# Inferring the TiCl₂/TiCl₃ phase change from TiCl₃ vapour pressures at 800 K

**Question**

I'm working on the removal step of a chlorine-based etch, and I want to find where the solid chloride under the vapour changes. The readings below were made for this exercise and rounded as data are. Pure solid TiCl₂ and pure solid TiCl₃ are the two condensed phases allowed. The gas is ideal and in equilibrium with the solid at 800 K, with H₂ held at the standard pressure $p^\circ$ = 100 kPa. Both columns are partial pressures in the equilibrated gas.

| Reading | HCl, $h$ (Pa) | TiCl₃ vapour, $p$ (Pa) |
|---|---:|---:|
| 1 | 2 | 21.7 |
| 2 | 4 | 41.5 |
| 3 | 8 | 86.0 |
| 4 | 20 | 118 |
| 5 | 40 | 123 |
| 6 | 80 | 121 |

Errors are stated as standard deviations of natural logarithms. Each $\ln p$ has an independent error of 0.03, rounding included. The TiCl₃ gauge has an unknown calibration factor common to all readings, with error 0.05, and the HCl gauge has another, with error 0.04. All these errors have zero mean and are independent of each other. Temperature and H₂ pressure are taken as free of error.

Which solid belongs to which reading, at what HCl pressure does it change, and what reaction Gibbs energies follow? How do the two gauge errors enter?

---

**Answer**

The solid changes at $h^*$ = 11.3 Pa of HCl. Readings 1–3 belong to TiCl₂ and readings 4–6 to TiCl₃. The calibration error of the TiCl₃ gauge cancels from $h^*$, while that of the HCl gauge passes into it in full.

### Why the curve has a corner

Take a vapour species MXₙ over a pure condensed phase MXₘ, with Gibbs energy $G_m$ per mole of M. If the gas fixes the chemical potential $\mu_X$, the stable phase is the one with the lowest $G_m-m\mu_X$, and this lowest value is $\mu_M$. Equilibrium with the vapour requires

$$\mu_M+n\mu_X=G_g^\circ+RT\ln\frac{p}{p^\circ},$$

so that

$$\ln\frac{p}{p^\circ}=\min_m\frac{G_m-G_g^\circ+(n-m)\mu_X}{RT}.$$

With $\mu_X=\mu_X^\circ+RT\ln a_X$, each phase gives a straight line of slope $n-m$ against $\ln a_X$. The minimum of straight lines is concave, so $m$ rises from one stable phase to the next as $a_X$ rises. The pressure is greatest where $m$ passes from below $n$ to above it. If a phase with $m=n$ is stable over an interval, the maximum is a plateau across that interval.

Here $n=3$. The slope is 1 over TiCl₂ and 0 over TiCl₃, so the phase change is the point where the plateau begins.

HCl can serve as the chlorine scale. Gas equilibrium gives $\mu_{\rm HCl}=\mu_{\rm Cl}+\tfrac12\mu_{\rm H_2}$. At fixed temperature and H₂ pressure, $a_{\rm Cl}$ is therefore proportional to $h$, and the slopes against $\ln h$ are the same.

### Which solid is under each reading?

Between neighbouring readings, calculate

$$q=\frac{\ln(p_{i+1}/p_i)}{\ln(h_{i+1}/h_i)},\qquad \sigma_q=\frac{\sqrt2\,\sigma}{\ln(h_{i+1}/h_i)},$$

where $\sigma$ is the independent error of $\ln p$. Both gauge factors cancel from these ratios.

| Interval | $q$ | $\sigma_q$ |
|---|---:|---:|
| 1–2 | 0.935 | 0.061 |
| 2–3 | 1.05 | 0.061 |
| 3–4 | 0.345 | 0.046 |
| 4–5 | 0.060 | 0.061 |
| 5–6 | −0.024 | 0.061 |

The first two slopes agree with 1 and the last two with 0, each within two standard deviations. An interval without a phase change must have a true slope of 1 or 0. The slope in interval 3–4 lies 7.5 standard deviations above 0 and 14 below 1, so the change is placed there.

### Fitting the two branches

With the slopes fixed by stoichiometry, each branch has one unknown:

$$\ln\frac{p}{h}=A\quad\text{over TiCl}_2,\qquad \ln\frac{p}{p^\circ}=B\quad\text{over TiCl}_3.$$

Setting the derivatives of the sum of squared residuals to zero gives two means:

$$A=\frac13\sum_{i=1}^{3}\ln\frac{p_i}{h_i},\qquad B=\frac13\sum_{i=4}^{6}\ln\frac{p_i}{p^\circ}.$$

The results are $A$ = 2.37 and $B$ = −6.72. The plateau pressure is $p_s=p^\circ e^B$ = 121 Pa. The lines meet where $h^*e^A=p_s$, hence

$$\ln\frac{h^*}{p^\circ}=B-A.$$

This gives $h^*$ = 11.3 Pa, between readings 3 and 4 as the slopes require. The sum of squared residuals divided by $\sigma^2$ is 2.2; its expectation for six readings and two fitted means is 4.

At what HCl pressure does the TiCl₃ vapour pressure stop rising? The plot shows the six readings and the stable parts of the two fitted branches on logarithmic axes, at 800 K and with H₂ held at $p^\circ$. The first three readings follow the line of slope 1, the last three lie along the plateau, and the corner between them is at $h^*$ = 11.3 Pa.

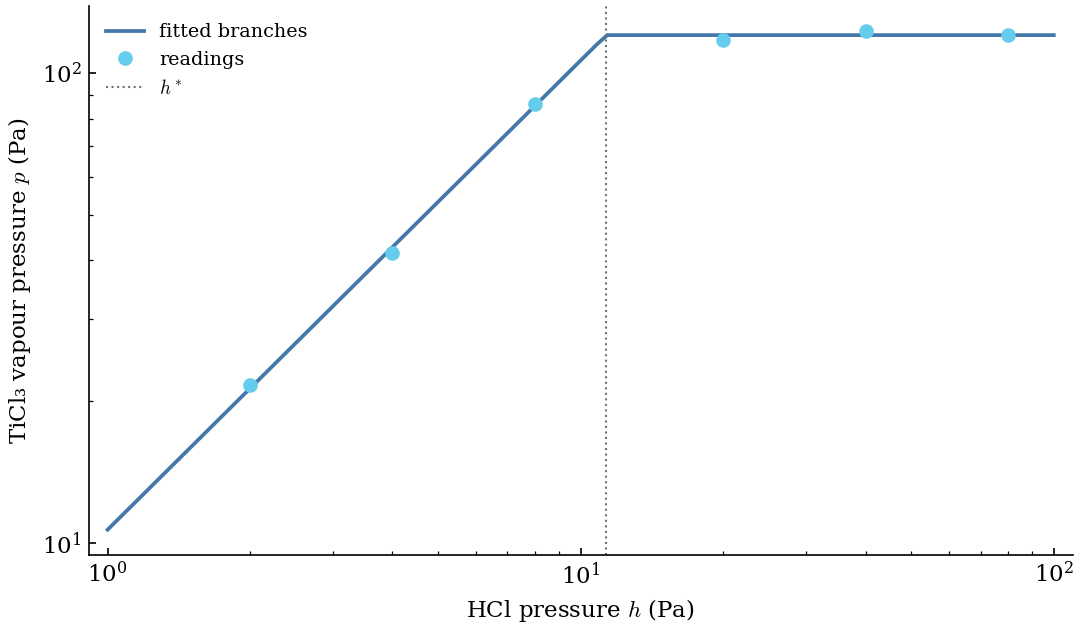

### From the fit to Gibbs energies

Because H₂ is at $p^\circ$, the equilibrium constants follow directly from $A$ and $B$:

1. TiCl₂(s) + HCl(g) → TiCl₃(g) + ½ H₂(g) has $K_1=e^A$, so $\Delta G_1^\circ=-RTA$.
2. TiCl₃(s) → TiCl₃(g) has $K_2=e^B$, so $\Delta G_2^\circ=-RTB$.
3. TiCl₂(s) + HCl(g) → TiCl₃(s) + ½ H₂(g) is reaction 1 minus reaction 2, so $\Delta G_3^\circ=RT(B-A)=RT\ln(h^*/p^\circ)$.

### How the errors carry through

Let $\epsilon_i$ be the independent error of reading $i$, $c$ the logarithmic calibration error of the TiCl₃ gauge and $d$ that of the HCl gauge. Write $\bar\epsilon_L$ for the mean of $\epsilon_i$ over readings 1–3 and $\bar\epsilon_U$ for the mean over readings 4–6. Then

$$\delta A=\bar\epsilon_L+c-d,\qquad \delta B=\bar\epsilon_U+c,$$

$$\delta(B-A)=\bar\epsilon_U-\bar\epsilon_L+d.$$

The error $c$ has dropped out of the difference. Squaring and averaging gives

$$\operatorname{var}A=\frac{\sigma^2}{3}+\sigma_c^2+\sigma_d^2,\qquad \operatorname{var}B=\frac{\sigma^2}{3}+\sigma_c^2,$$

$$\operatorname{cov}(A,B)=\sigma_c^2,\qquad \operatorname{var}(B-A)=\frac{2\sigma^2}{3}+\sigma_d^2.$$

Multiplying the standard deviations by $RT$ gives the errors of the Gibbs energies:

| Reaction | $\Delta G^\circ$ (kJ/mol) | Standard deviation (kJ/mol) |
|---|---:|---:|
| 1: TiCl₂(s) to vapour | -15.7 | 0.44 |
| 2: TiCl₃(s) to vapour | 44.7 | 0.35 |
| 3: TiCl₂(s) to TiCl₃(s) | -60.4 | 0.31 |

The third energy has the smallest error although it is the difference of the other two. Treating those two as independent would give 0.56 kJ/mol, because it would count $\sigma_c^2$ twice instead of cancelling it.

For the phase change itself, the standard deviation of $\ln h^*$ is 0.047. One standard deviation either way spans 10.8 to 11.9 Pa.

### What would sharpen the result?

With $N_L$ readings on the rising branch and $N_U$ on the plateau, the same averaging gives

$$\operatorname{var}(\ln h^*)=\sigma^2\left(\frac1{N_L}+\frac1{N_U}\right)+\sigma_d^2.$$

More readings reduce the first term and leave $\sigma_d^2$ untouched. In this data set $\sigma_d^2$ is already the larger term, so calibrating the HCl gauge can remove more variance than repeating the pressure readings.

For the removal step, raising the HCl pressure towards $h^*$ raises the equilibrium TiCl₃ pressure in proportion. Above $h^*$, while TiCl₃ remains the stable solid, more HCl leaves that pressure at $p_s$.